\section*{Indium loss in In$_x$Ga$_{1-x}$As}

\textbf{Statement.} Let $p_0$ be the total inlet group III pressure, $v$ its indium fraction ($0<v<1$), and $p_{\mathrm{In}}$ the equilibrium indium pressure over the growing alloy. If gallium is fully incorporated and both metals have the same mass-transfer coefficient $k$, then
\begin{equation}
x=\frac{v-\varepsilon}{1-\varepsilon},\qquad
v-x=\frac{(1-v)\,\varepsilon}{1-\varepsilon},\qquad
\varepsilon=\frac{p_{\mathrm{In}}}{p_0}<v .
\label{eq:loss}
\end{equation}
Let $P$ be the indium pressure over pure InAs at the same temperature and arsenic pressure. For an ideal solid solution $p_{\mathrm{In}}=xP$, and with $\lambda=P/p_0$
\begin{equation}
x=\frac{1+\lambda-\sqrt{(1+\lambda)^2-4\lambda v}}{2\lambda}.
\label{eq:x}
\end{equation}

\textbf{Regimes.}
\begin{equation}
\begin{aligned}
\lambda\to0:&\quad x= v-\lambda v(1-v)+O(\lambda^2),\\
\lambda\to\infty:&\quad x= \frac{v}{\lambda}-\frac{v(1-v)}{\lambda^2}+O(\lambda^{-3}),\\
v\to0:&\quad x= \frac{v}{1+\lambda}+\frac{\lambda v^2}{(1+\lambda)^3}+O(v^3),\\
v\to1,\ \lambda<1:&\quad x= 1-\frac{1-v}{1-\lambda}+O\big((1-v)^2\big),\\
v\to1,\ \lambda>1:&\quad x= \frac1\lambda-\frac{1-v}{\lambda-1}+O\big((1-v)^2\big).
\end{aligned}
\label{eq:reg}
\end{equation}
The leading laws $v$ and $v/\lambda$ cross at $\lambda=1$, that is at $p_0=P$, where $x=1-\sqrt{1-v}$. The linear laws in $v$ cross at $v_\times=\tfrac12[1+\min(\lambda,1/\lambda)]$ for $\lambda\ne1$.

The full $x$ falls furthest below the leading laws, as a ratio, at their crossing $\lambda=1$, where it is 0.314 instead of 0.53. The figure shows \eqref{eq:x} against $\lambda$ at fixed $v=$ 0.53, together with the smaller of $v$ and $v/\lambda$. Away from the crossing the full curve joins the plateau $v$ on the left and the line $v/\lambda$ on the right.

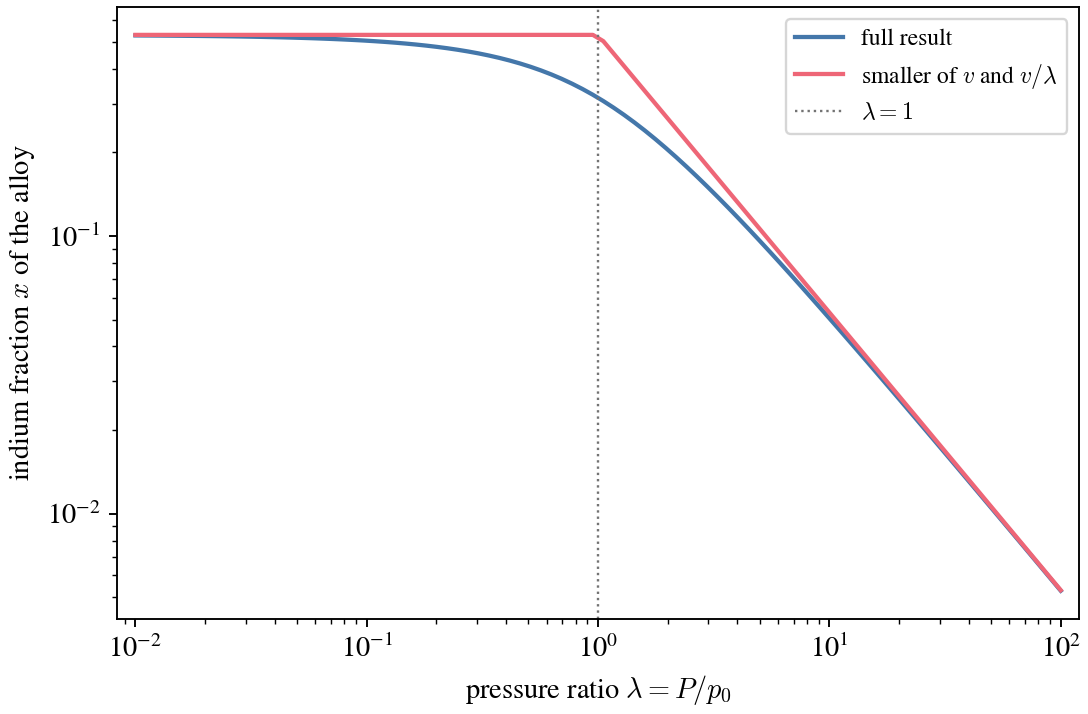

\textbf{Proof.} The deposition fluxes are $k(1-v)p_0$ for gallium and $k(vp_0-p_{\mathrm{In}})$ for indium. The indium share of their sum is \eqref{eq:loss}. The unit of flux enters through $k$ alone, so $k$ drops out of $x$, and the pressures enter as ratios.

For InAs(s) $\rightleftharpoons$ In(g) $+\tfrac14$As$_4$(g), mass action gives $p_{\mathrm{In}}\,p_{\mathrm{As_4}}^{1/4}=Kx$, hence $p_{\mathrm{In}}=xP$. Setting $\varepsilon=\lambda x$ in \eqref{eq:loss} yields
\begin{equation}
x=v-\lambda x(1-x).
\label{eq:it}
\end{equation}
The quadratic $\lambda x^2-(1+\lambda)x+v$ is positive at $x=0$ and negative at $x=1$, so its smaller root \eqref{eq:x} is the one between 0 and 1.

Putting $x=v$ on the right of \eqref{eq:it} gives the first line of \eqref{eq:reg}. Equation \eqref{eq:x} obeys $x(1/\lambda)=\lambda x(\lambda)$, which turns the first line into the second. Iterating $x=(v+\lambda x^2)/(1+\lambda)$ gives the third. With $s=1-x$, \eqref{eq:it} reads $(1-\lambda)s=1-v-\lambda s^2$, which gives the fourth; the symmetry gives the fifth.

\textbf{Growth rate and arsine.} Let the As$_4$ pressure be proportional to the inlet arsine pressure $p_A$. At fixed temperature, with $P=P_r$ at $p_A=p_r$,
\begin{equation}
\lambda=\frac{P_r}{p_0}\left(\frac{p_r}{p_A}\right)^{1/4}.
\label{eq:lam}
\end{equation}
Thus $v-x\propto p_0^{-1}p_A^{-1/4}$ at small $\lambda$ and $x\propto p_0\,p_A^{1/4}$ at large $\lambda$. Halving $p_0$ is offset by sixteen times the arsine. The total deposition flux is $kp_0(1-\lambda x)$.

\textbf{Numbers.} A model InGaAs process has $v=$ 0.53, $p_0=$ 0.001 Pa and $p_A=$ 1 Pa. The assumed indium pressure is $P_r=$ 0.0002 Pa at $p_r=$ 100 Pa. Then $P=$ 6.32 × 10⁻⁴ Pa. The two-term column uses the first line of \eqref{eq:reg} for $\lambda<1$ and the second for $\lambda>1$.

\begin{center}
\begin{tabular}{ccccc}
$p_0$ (Pa) & $\lambda$ & $x$ & $v-x$ & two-term $x$\\ \hline
0.0100 & 0.0632 & 0.514 & 0.0158 & 0.514\\
0.001 & 0.632 & 0.381 & 0.149 & 0.372\\
1.00 × 10⁻⁴ & 6.32 & 0.0776 & 0.452 & 0.0776
\end{tabular}
\end{center}

In the middle row the deposition flux is 0.759 of $kp_0$. At that $p_0$, the crossover $\lambda=1$ lies at $p_A=$ 0.160 Pa, where $x=$ 0.314.